One function, one length: virial ratios in a GaN channel

A sheet of 5 × 10¹² electrons per cm² at 4 K occupies the half-space z ≥ 0 of GaN, with z along the c axis. A model with one basis function and one adjustable length gives its confinement energies in closed form. The aim is to find how kinetic energy, electrostatic energy and subband eigenvalue are related, and then to see which of these relations survive when the function is changed.

1. Premises and conventions

• A hard wall at z = 0 forces ψ(0) = 0.
• All electrons are held in one subband with a real, normalised envelope ψ(z). This is a constraint of the model, and section 7 examines it.
• There is no depletion charge, so the electric field vanishes deep in the GaN.
• The electrons interact through the Hartree potential. Exchange, correlation and image charges are left out.
• The mass m is constant and isotropic, with the assumed value 0.2 mₑ.
• The static dielectric constant along c is κ = 10.4 (compiled value at 300 K, Ioffe Institute), used here as a constant of the model.

The elementary charge is e > 0. The electron potential energy V(z) is measured from the conduction-band edge at the interface, so V(0) = 0. "Confinement energy" excludes motion parallel to the interface.

Let N(z) = ∫₀ᶻ ψ² dz′ be the fraction of electrons between the wall and z. The electrons beyond z determine the field there, so Gauss's law gives

V′(z) = F [1 − N(z)], with F = e²n_s/(κε₀).

F is the force on an electron at the interface. Integration from V(0) = 0 gives

V(z) = F ∫₀^∞ min(z, z′) ψ²(z′) dz′.

2. Which energy should be minimised?

Define the confinement kinetic energy per electron as

T = (ħ²/2m) ∫₀^∞ (ψ′)² dz,

and let ⟨V⟩ be the average of V over ψ².

Pause and predict: is the total confinement energy per electron T + ⟨V⟩?

It is not. ⟨V⟩ contains each pair of charge elements twice, once from each side. The electrostatic energy per electron is W = ½⟨V⟩. Two different quantities follow:

total energy per electron: E_tot = T + W
subband eigenvalue: E₁ = T + 2W

The total energy is the one to minimise. Varying ψ² in W changes both factors of the density, and the two equal changes cancel the factor ½. With E₁ as the multiplier that keeps ψ normalised, the result is the Hartree equation

−(ħ²/2m) ψ″ + Vψ = E₁ψ.

Multiplying by ψ and integrating returns E₁ = T + ⟨V⟩.

3. The smallest model

Take the single function

ψ(z) = √(b³/2) z exp(−bz/2), b > 0.

It vanishes at the wall and is normalised. Its one free parameter is the inverse length b. Write s = bz.

Kinetic part: ∫₀^∞ (ψ′)² dz = b²/4, so

T = ħ²b²/(8m).

Electrostatic part: the fraction of electrons beyond z is

1 − N = e⁻ˢ (1 + s + s²/2).

Integrating V′ gives

V(z) = (F/b) [3 − e⁻ˢ (3 + 2s + s²/2)].

Averaging this over ψ² gives ⟨V⟩ = 33F/(16b), and hence

W = 33F/(32b).

Pause and predict: when b grows, the electrons move closer to the wall. Which term rises and which falls?

T rises as b², while W falls as 1/b. Their sum has one minimum for b > 0:

dE_tot/db = ħ²b/(4m) − 33F/(32b²) = 0,
b³ = 33mF/(8ħ²).

Now use this condition to remove F from W:

W = (33/(32b)) · (8ħ²b³/(33m)) = ħ²b²/(4m) = 2T.

The remaining ratios follow at once:

W = 2T
⟨V⟩ = 4T
E_tot = T + 2T = 3T
E₁ = T + 4T = 5T

With one basis function, the Hartree Hamiltonian is a 1 × 1 matrix. Its single element, T + ⟨V⟩, is its eigenvalue, so E₁ = 5T is the eigenvalue of this small model.

A trap is worth testing here. Suppose T + ⟨V⟩ were minimised in place of T + ½⟨V⟩. The same powers of b would then give ⟨V⟩ = 2T, and the "eigenvalue" would come out as 3T. The missing factor ½ changes the state as well as the bookkeeping.

4. Numbers for the channel

The assumed mass enters every value below except F, so these values belong to the model.

Interface force F: 87.0 meV/nm
Inverse length b: 0.980 nm⁻¹
Mean distance from the wall, 3/b: 3.06 nm
Kinetic energy T: 45.8 meV
Electrostatic energy W: 91.5 meV
Average potential ⟨V⟩: 183 meV
Total confinement energy E_tot: 137 meV
Eigenvalue E₁ above the interface band edge: 229 meV

Divide the last two energies by T: the quotients are 3 and 5. The temperature has not entered, because the density and the single envelope are both prescribed.

Energy is plotted against the inverse length b, which is varied freely while n_s = 5 × 10¹² cm⁻², m = 0.2 mₑ and κ = 10.4 stay fixed. At the marked minimum of E_tot, the curves for T, W, E_tot and T + ⟨V⟩ stand in the ratio 1 : 2 : 3 : 5. The curve for T + ⟨V⟩ has its own minimum at a larger b, so minimising it would select a different state.

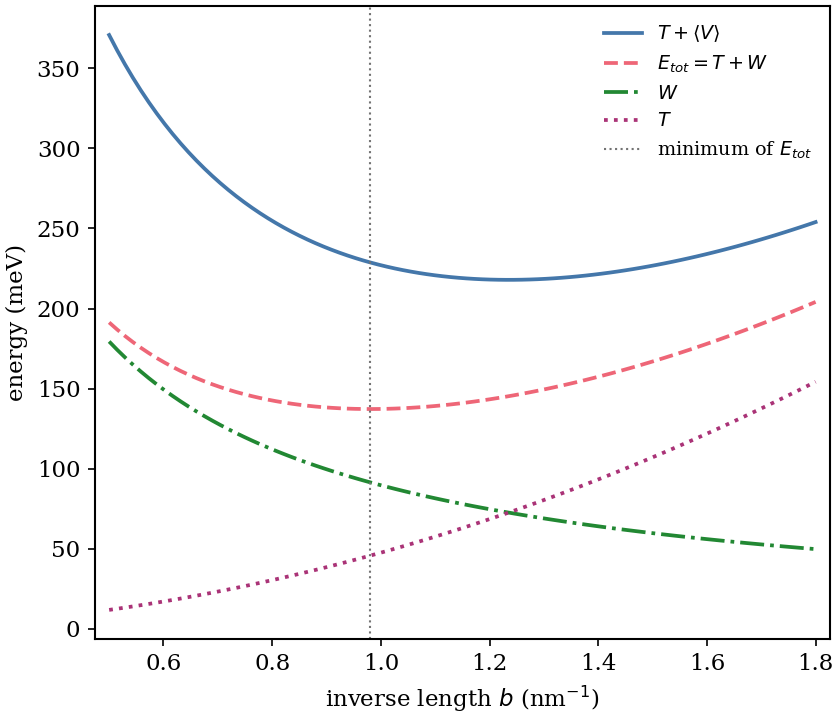

5. Change the density

Pause and predict: the density is raised eightfold at fixed m and κ. What happens to the mean distance and to the eigenvalue?

F is proportional to n_s, and b³ is proportional to F. Therefore

b ∝ n_s^(1/3), widths ∝ n_s^(−1/3), energies ∝ n_s^(2/3).

An eightfold density halves the mean distance, to 1.53 nm, and multiplies the eigenvalue by four, to 915 meV.

The scaling also explains why the eigenvalue exceeds the total energy per electron. The confinement energy per area is n_s E_tot, which varies as n_s^(5/3). Its derivative is

d(n_s E_tot)/dn_s = (5/3) E_tot = (5/3)(3T) = 5T = E₁.

Adding an electron costs its own kinetic energy and its full interaction with the sheet. The average cost per electron contains half of that interaction.

6. Compare with the general statement

Did the ratios come from the chosen exponential? Let ψ now be any self-consistent solution of the Hartree problem with finite T and W. Stretch or compress it:

ψ_λ(z) = √λ ψ(λz).

The new function is normalised and still vanishes at z = 0.

Pause and predict: how do T and W change?

Two derivatives in T give a factor λ². The single length min(z, z′) in W gives a factor 1/λ. Thus

E_tot(λ) = λ²T + W/λ.

A self-consistent solution makes E_tot stationary against every variation that keeps the norm and the wall condition. The stretch is one of these, so the derivative at λ = 1 vanishes:

2T − W = 0.

This is the relation found in the small model. Again E_tot = 3T and E₁ = 5T, now without any assumption about the shape of ψ.

The density scaling is equally general. Choose the length L and the coordinate x by

L³ = ħ²/(2mF), x = z/L, φ(x) = √L ψ(Lx).

Dividing the Hartree equation by FL gives

−φ″ + vφ = ηφ, v(0) = 0, v′(x) = 1 − ∫₀ˣ φ² dx′.

No density remains in this problem. For a given solution, η is a pure number, E₁ = ηFL varies as n_s^(2/3), and every width varies as L ∝ n_s^(−1/3).

What, then, does the shape change? Try a second function, again with one length:

ψ(z) = √(3b³/2) z exp[−(bz)^(3/2)/2].

With u = (bz)^(3/2), the fraction beyond z is (1 + u)e⁻ᵘ. The two integrals needed are

∫₀^∞ (ψ′)² dz = k b², k = (5/8) Γ(2/3),
∫₀^∞ (1 − N)² dz = g/b, g = (35/27) 2^(−2/3) Γ(2/3).

The second integral gives ⟨V⟩ = Fg/b, because the average of min(z, z′) over two independent positions is the integral of the probability (1 − N)² that both lie beyond z. Minimising

E_tot = ħ²kb²/(2m) + Fg/(2b)

gives b³ = mFg/(2ħ²k) and the following values:

First function: T = 45.76 meV, E_tot = 137.3 meV, E₁ = 228.8 meV
Second function: T = 45.35 meV, E_tot = 136.0 meV, E₁ = 226.7 meV

The second total energy is lower by 0.90 percent. Both are upper bounds to the minimum of the energy functional, so the second is the closer bound. The energies depend on the shape, but the ratios 3 and 5 do not.

7. What does the temperature test?

The one-subband constraint can be compared with thermal filling. For two spin states, one valley and parabolic motion in the plane, the chemical potential μ above the subband bottom satisfies

n_s = (mk_BΘ/πħ²) ln[1 + exp(μ/k_BΘ)],

where Θ is the temperature. At 4 K this gives μ = 59.8 meV.

Pause and predict: does the chemical potential lie below the band edge far from the interface?

For the first function, V(∞) = 3F/b. With the value of b found above,

V(∞) − E₁ = (8/11 − 5/8) ħ²b²/m = 9ħ²b²/(88m),

which is 37.4 meV. This is smaller than μ. In this fixed potential, unrestricted thermal filling would therefore also put electrons into states far from the wall. At the stated density the single subband is an imposed constraint, and the ratios 3 and 5 describe the energy under that constraint.

Last prediction: will lowering the density help? At zero temperature μ = πħ²n_s/m falls in proportion to n_s, whereas V(∞) − E₁ falls as n_s^(2/3). Lowering the density therefore helps. The two are equal at

n_x = [9/(88π)]³ [33me²/(8κε₀ħ²)]²,

or 1.22 × 10¹² cm⁻² for this model. Below n_x, the zero-temperature chemical potential lies under the distant band edge. This condition is necessary for filling one subband alone; an excited bound subband requires its own comparison with μ.